Buckling strain gauge made of clamped silicon nitride microbeams

PROBLEM

A model silicon nitride (SiN) film of thickness t = 500 nm lies on a rigid substrate. The film is homogeneous, isotropic and linearly elastic. It carries an equibiaxial mismatch strain e that is uniform through the thickness and across the wafer. The convention is that e > 0 means compression: while the film is attached, its elastic strain is −e in each in-plane direction.

An array of beams of width b = 2 µm is patterned in the film and undercut, so that each beam is free over a length L and clamped at both ends. The amplitude A is the distance of the mid-span point from its unbuckled position. The readings for this exercise are:

L (µm) | state | A (nm)
20 | straight | 0
25 | straight | 0
30 | straight | 0
35 | buckled | 250
40 | buckled | 430
50 | buckled | 690
60 | buckled | 915

The thickness is known to within δt = 10 nm and each nonzero amplitude to within δA = 5 nm. Take the lengths as free of error.

Use these premises:

1. Each beam is a slender Euler–Bernoulli beam in uniaxial stress, free to expand across its width and thickness. It deflects normal to the wafer and does not touch the substrate.
2. The clamps keep their separation L and allow neither displacement nor rotation.
3. Strains and slopes are small. The axial strain is kept to first order in the axial displacement and to second order in the slope.
4. The beam has no initial curvature and no transverse load, and it takes the state of least elastic energy.

Tasks:

(a) Derive the critical mismatch strain e_c at which a beam buckles.
(b) Derive the amplitude for e > e_c, and show that this buckled state has the least energy.
(c) Bracket e using the information "straight" or "buckled", without the amplitudes and without Young's modulus E.
(d) Find e and its error bound from each amplitude. Then use the beams of length 40 µm and 60 µm to find e without the thickness, and check t.
(e) With the assumed model values E = 250 GPa and Poisson's ratio ν = 0.25, find the stress in the unpatterned film and in a straight beam, and the axial force and extreme stresses in the longest beam.
(f) For the nominal thickness, design an array that brackets any strain from e_min = 4.0 × 10⁻⁴ to e_max = 0.0016 to within ±5 % of the midpoint of the bracket.

SOLUTION

(a) Critical strain

Let x run along the beam from −L/2 to L/2, and let z be the height above its mid-plane. The mid-line has axial displacement u(x) and upward deflection w(x). A prime denotes d/dx, and all integrals over x cover the whole span. Stress and elastic strain are positive in tension. The clamps require

u = 0, w = 0, w′ = 0 at x = ±L/2.

A mid-line element of length dx is stretched to dx·√[(1 + u′)² + (w′)²], which by premise 3 is dx·[1 + u′ + ½(w′)²]. Bending adds the strain −z·w″. Including the mismatch, the elastic axial strain is

ε(x, z) = ε₀ − z·w″, with ε₀ = −e + u′ + ½(w′)². (1)

The energy per volume is Eε²/2. The section has area S = bt and second moment I = b∫z² dz = bt³/12, with z running from −t/2 to t/2. The term linear in z integrates to zero, so the elastic energy is

U = ½ES ∫ε₀² dx + ½EI ∫(w″)² dx. (2)

Stationarity of U with respect to u gives ε₀′ = 0, so ε₀ equals its own average over the span. The average of u′ vanishes because u = 0 at both clamps. Therefore

ε₀ = −(e − Δ), with Δ = (1/(2L)) ∫(w′)² dx. (3)

The quantity Δ is the relative length that the beam gains by deflecting. The axial force, counted positive in compression, is

P = ES(e − Δ), (4)

and the energy becomes

U = ½ESL(e − Δ)² + ½EI ∫(w″)² dx. (5)

A variation δw that respects the clamps changes U by ∫(EI·w″·δw″ − P·w′·δw′) dx. Integration by parts produces no boundary terms, and equilibrium requires

EI·w″″ + P·w″ = 0. (6)

Multiplying (6) by w and integrating by parts gives EI∫(w″)² dx = P∫(w′)² dx. A deflected equilibrium therefore has P > 0, and we can put k² = P/(EI). The general solution of (6) is then

w = C₁ + C₂ cos kx + C₃x + C₄ sin kx.

The equation and the clamp conditions are unchanged by x → −x, so the even and odd parts of w can be treated separately. Write y = kL/2.

Even part, w = C₁ + C₂ cos kx. Zero slope at the clamps requires sin y = 0, whose smallest positive root is y = π. Zero deflection there then gives C₁ = C₂.

Odd part, w = C₃x + C₄ sin kx. The two conditions are C₃L/2 + C₄ sin y = 0 and C₃ + C₄k cos y = 0. A nonzero solution requires tan y = y, whose smallest positive root is y = 4.493. Since P is proportional to y², this mode needs 2.05 times the force of the first even mode.

The lowest mode is thus the even one, with k = 2π/L. Its shape and force are

w(x) = (A/2)[1 + cos(2πx/L)], (7)

P_c = 4π²EI/L². (8)

Here w(0) = A. A straight beam has Δ = 0 and carries P = ESe, which reaches P_c at the mismatch e_c = P_c/(ES). With I/S = t²/12,

e_c = 4π²I/(SL²) = π²t²/(3L²). (9)

The axial stiffness ES and the bending stiffness EI are both proportional to E and to b, so both factors cancel. The threshold is fixed by the ratio t/L.

(b) Amplitude beyond the threshold

By Rayleigh's principle, the lowest eigenvalue k² of (6) is the minimum of ∫(w″)² dx / ∫(w′)² dx over all nonzero shapes that satisfy the clamp conditions. Every such shape therefore obeys

∫(w″)² dx ≥ (2π/L)² ∫(w′)² dx,

with equality for the shape (7). By (3), (8) and (9), the bending energy is at least P_c·LΔ = ESL·e_c·Δ. Inserting this in (5) and completing the square gives

U ≥ ½ESL[(e − Δ)² + 2e_c·Δ] = ½ESL[(Δ − e + e_c)² + 2e·e_c − e_c²]. (10)

The shape (7) attains this bound for every Δ ≥ 0, so the least energy is found by minimising the right-hand side over Δ ≥ 0.

For e ≤ e_c the right-hand side increases with Δ. The minimum is at Δ = 0, and the beam stays straight.

For e > e_c the minimum is at

Δ = e − e_c. (11)

Its energy lies below that of the straight beam by ½ESL(e − e_c)², so the beam buckles. By (4), the force is then P = ES·e_c = P_c, whatever the value of e. The mismatch in excess of e_c is taken up as extra length.

The slope of (7) is w′ = −(πA/L) sin(2πx/L). The mean of sin² over the span is 1/2, so (3) gives

Δ = π²A²/(4L²). (12)

Equating (11) and (12) yields

A = (2L/π)·√(e − e_c). (13)

The energy is even in w, so upward and downward buckling are equivalent, and we take the upward state. Neither E nor ν appears in (9) or (13). Both results hold under premises 1 to 4.

(c) Bracket from the array

A straight beam shows that e ≤ e_c(L), and a buckled beam shows that e > e_c(L). Since e_c falls as 1/L², the tightest limits come from the longest straight beam and the shortest buckled beam:

e_c(30 µm) = (π²/3)·(0.500 µm)²/(30 µm)² = 9.14 × 10⁻⁴,

e_c(35 µm) = (π²/3)·(0.500 µm)²/(35 µm)² = 6.71 × 10⁻⁴.

The units µm² cancel, as they must for a strain. For the nominal thickness,

6.71 × 10⁻⁴ < e ≤ 9.14 × 10⁻⁴.

The midpoint is 7.93 × 10⁻⁴ and the half-width is 15 % of it. To allow for the thickness error, evaluate the lower limit with t − δt and the upper limit with t + δt. The bracket widens to

6.45 × 10⁻⁴ < e ≤ 9.51 × 10⁻⁴.

(d) Strain from the amplitudes

Solving (13) for e gives

e = e_c + Δ = (π²/L²)(t²/3 + A²/4). (14)

For the longest beam,

e = π² × [(0.500 µm)²/3 + (0.915 µm)²/4] / (60 µm)² = 8.02 × 10⁻⁴.

Differentiating (14) with respect to t and A and adding the magnitudes of the two contributions gives the first-order error bound

δe = (π²/L²)(2t·δt/3 + A·δA/2). (15)

The four buckled beams give:

L (µm) | e_c | Δ | e | δe
35 | 6.71 × 10⁻⁴ | 1.26 × 10⁻⁴ | 7.97 × 10⁻⁴ | 3.2 × 10⁻⁵
40 | 5.14 × 10⁻⁴ | 2.85 × 10⁻⁴ | 7.99 × 10⁻⁴ | 2.7 × 10⁻⁵
50 | 3.29 × 10⁻⁴ | 4.70 × 10⁻⁴ | 7.99 × 10⁻⁴ | 2.0 × 10⁻⁵
60 | 2.28 × 10⁻⁴ | 5.74 × 10⁻⁴ | 8.02 × 10⁻⁴ | 1.5 × 10⁻⁵

The longest beam has the smallest error bound, so we adopt its result:

e = 8.02 × 10⁻⁴ ± 1.5 × 10⁻⁵, a relative bound of 1.9 %.

The other three values lie inside this interval, and the interval lies inside the bracket of part (c). Setting e_c = e in (9) gives the critical length

L_c = πt/√(3e) = 32.0 µm,

which falls between the longest straight beam and the shortest buckled beam.

The amplitude stays at zero up to $L_c$ and then rises steeply, and all seven readings follow the curve of $A$ against $L$ drawn from (13) for $e$ = 8.02 × 10⁻⁴ and $t$ = 500 nm. The two outer curves, for the limits 6.71 × 10⁻⁴ and 9.14 × 10⁻⁴ of the bracket in part (c), leave zero at 35 µm and 30 µm respectively. They pass well below and above the readings of the buckled beams, so the amplitudes fix the strain much more tightly than the states alone.

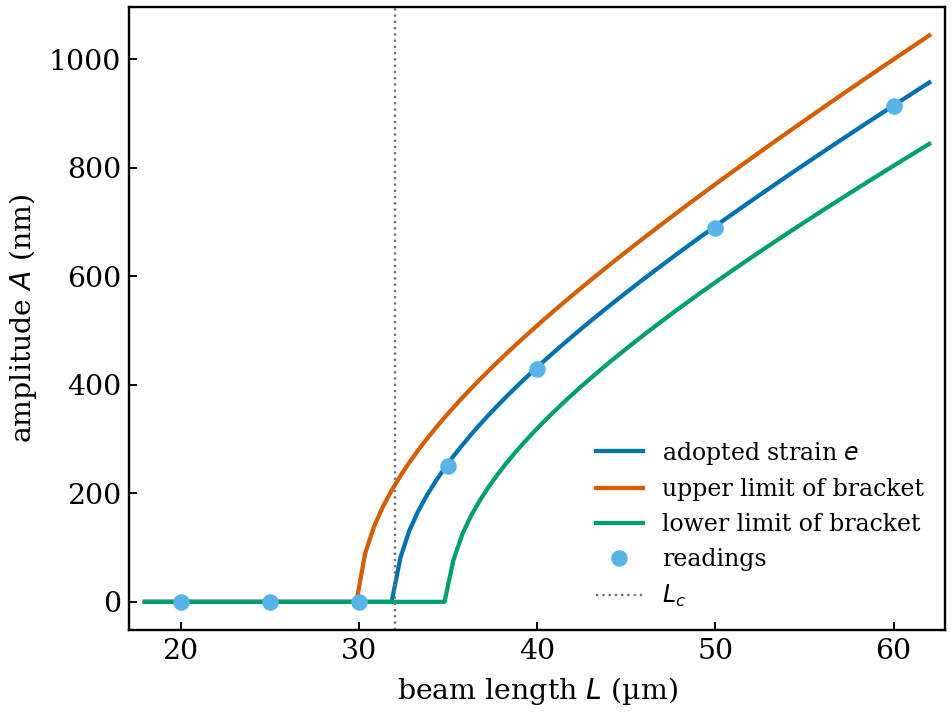

To remove the thickness, square (13) and insert (9):

A² = (4e/π²)·L² − (4/3)·t². (16)

A plot of A² against L² is thus a straight line whose slope gives e and whose intercept gives t. For two buckled beams, labelled 1 and 2, subtraction eliminates either unknown:

e = π²(A₂² − A₁²) / [4(L₂² − L₁²)], (17)

t² = 3(A₂²L₁² − A₁²L₂²) / [4(L₂² − L₁²)]. (18)

With L₁ = 40 µm and L₂ = 60 µm, the differences are

L₂² − L₁² = 2000 µm²,
A₂² − A₁² = 0.652 µm²,
A₂²L₁² − A₁²L₂² = 674 µm⁴.

They give e = 8.05 × 10⁻⁴ and t = 503 nm. This strain lies within the adopted interval, and this thickness agrees with the stated one to within δt.

(e) Stresses and force in the model film

Converting strain to stress requires the elastic constants, so the following values belong to the model with the assumed E and ν.

The unpatterned film has equal stresses σ_f in both in-plane directions and zero stress normal to its surface. Hooke's law reads −e = (σ_f − νσ_f)/E, so

σ_f = −Ee/(1 − ν) = −(250 GPa × 8.02 × 10⁻⁴)/(1 − 0.25) = −267 MPa.

In a released straight beam the transverse stress is zero, while the clamps hold the axial strain at −e. Its stress is

σ = −Ee = −201 MPa.

The longest beam is buckled, so its stress averaged over the section is −E·e_c = −57.1 MPa. Its compressive force is

P_c = E·e_c·bt = 57.1 MPa × 2 µm × 0.500 µm = 57.1 µN.

The curvature of (7) is w″ = −(2π²A/L²) cos(2πx/L). With ε₀ = −e_c, equation (1) gives the local stress

σ(x, z) = E[−e_c + (2π²Az/L²) cos(2πx/L)]. (19)

The bending term is largest in magnitude on the faces z = ±t/2, at mid-span and at the clamps. There the bending strain has magnitude

ε_b = π²tA/L² = e_c·A/(t/3) = 0.00125.

A buckled beam therefore contains tensile stress when A > t/3, a condition that the longest beam meets. Its extreme stresses are

σ_max = E(ε_b − e_c) = +256 MPa,

σ_min = −E(ε_b + e_c) = −371 MPa.

For upward buckling, the tensile extreme occurs on the top face at mid-span and on the bottom face at the clamps. The compressive extreme occurs on the opposite faces at the same positions.

(f) Design of an array

Let neighbouring beams have the length ratio r > 1. By (9) their thresholds differ by the factor r², so the half-width of the bracket divided by its midpoint is

η = (r² − 1)/(r² + 1).

A constant η therefore calls for lengths in geometric progression, L_j = L₀·r^j with j = 0, 1, …, n. For η = 5 %,

r = √[(1 + η)/(1 − η)] = 1.051.

The shortest beam must stay straight up to e_max, which is achieved by

L₀ = πt/√(3e_max) = 22.7 µm.

The longest beam must be buckled at e_min. Its threshold is e_max/r^(2n), so the requirement is

n > ln(e_max/e_min)/(2 ln r) = 13.85.

The smallest such integer is n = 14. The array has 15 beams, with lengths from 22.7 µm to 45.7 µm and thresholds from 0.00160 down to 3.94 × 10⁻⁴. For any strain in the required range, the change from straight to buckled between two neighbours brackets e to within ±5 % without knowledge of E.